Question: How does the band narrowing from a frequency-dependent U scale?

For a SrVO₃-like model I assume that dynamical screening multiplies the hopping by Z_B ≈ 0.7. What sets this factor, where does the lost weight go, and what happens in the limits?

Answer

Take ħ = 1, zero temperature, and one band of width W with an oscillator on each site:

H = −t Σ c†ᵢcⱼ + V Σ nᵢ↑nᵢ↓ + Σ [ω₀bᵢ†bᵢ + λnᵢ(bᵢ + bᵢ†)].

The first sum covers spins and ordered neighbour pairs. Eliminating the oscillators gives the retarded interaction

U(ω) = V + 2λ²ω₀/[(ω + i0)² − ω₀²].

Thus U₀ = U(0) = V − Δ, with Δ = 2λ²/ω₀, and Im U(ν) = −πλ²δ(ν − ω₀) for ν > 0.

Dimensional analysis

Four energies leave three ratios: g = λ²/ω₀² = Δ/(2ω₀), t/ω₀ and U₀/t.

The Lang–Firsov shift b → b − √g n produces −gω₀n². Since n² = n + 2n↑n↓, this shifts the chemical potential and turns V into U₀. Each c† acquires the factor exp[√g(b† − b)], with vacuum average e^(−g/2).

Assume ω₀ ≫ W, |U₀| and project on zero bosons. A hop involves two sites, so t → Z_B t, with

Z_B = e^(−g) = exp[(1/π) ∫₀^∞ Im U(ν)/ν² dν].

Independent modes multiply their factors, so the integral also covers several such fast modes.

Adding or removing an electron creates a coherent state, containing m quanta with Poisson probability Pₘ = e^(−g)gᵐ/m!. The band keeps P₀ = Z_B. The weight 1 − Z_B moves to satellites displaced by mω₀, upward for addition and downward for removal. The mean displacement, including m = 0, is gω₀ = Δ/2.

Limits in g

• Small g (weak coupling, or fast screening at fixed Δ): Z_B = 1 − g + g²/2 + … and P₁ = g − g² + …. The unrenormalised hopping returns as ω₀ → ∞, with relative correction −Δ/(2ω₀).

• Large g: every cumulant of m equals g. The satellite envelope therefore approaches a Gaussian centred at Δ/2, with standard deviation √(Δω₀/2). The leading correction is the skewness 1/√g.

• Crossover: P₁/P₀ = g, so the first satellite outweighs the band once ω₀ < Δ/2.

The plot below shows the band weight Z_B, the first two satellite weights and the total satellite weight 1 − Z_B, all of which depend on g alone. At small g nearly all the lost weight sits in the first satellite, which peaks at g = 1, just where it overtakes the band; at larger g the weight passes on to higher satellites. The SrVO₃-like model evaluated below is marked at g = 0.367, where the band still keeps Z_B = 0.693.

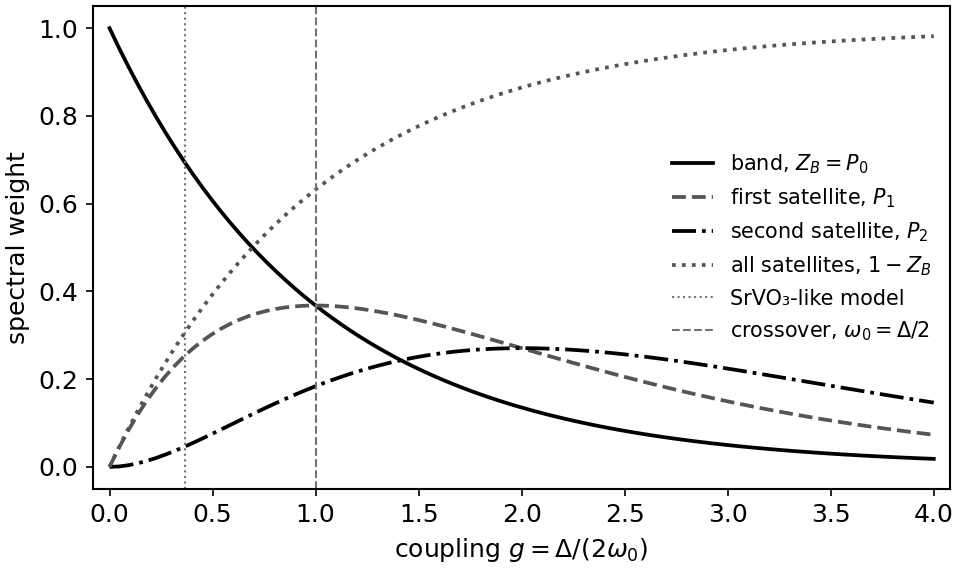

Correction in t/ω₀

For one electron in an empty band, second-order perturbation theory adds a uniform level shift and a hopping −t₂ for each non-returning two-step path. The end sites supply e^(−g/2) each, and the middle site holds m ≥ 1 virtual quanta costing mω₀. Hence

r = t₂/(Z_B t) = (t/ω₀)f(g), where f = Σ Pₘ/m over m ≥ 1.

For small g, f = g − 3g²/4 + …. Differentiating the sum gives f′ + f = (1 − e^(−g))/g, and iterating at large g gives f = 1/g + 1/g² + ….

So r passes from tΔ/(2ω₀²) to 2t/Δ. Between these limits f peaks at g = 1.50, giving r ≤ 0.517 t/ω₀.

Scaling in U₀/t

The projected model depends on U₀/(Z_B t). Interaction and bandwidth therefore become equal at U₀ = Z_B W instead of W.

Numbers

Assume a simple cubic model (W = 12t) with t = 0.2 eV, V = 14 eV, U₀ = 3 eV and ω₀ = 15 eV. For this model:

• g = 0.367 and Z_B = 0.693.
• The band narrows from 2.40 to 1.66 eV.
• The interaction-to-bandwidth ratio rises from 1.25 to 1.80.
• The first two satellites carry weights 0.254 and 0.0466.
• The single-electron correction is r = 0.0037.
• The crossover g = 1 lies at ω₀ = 5.50 eV, so your Z_B belongs to the fast-screening side.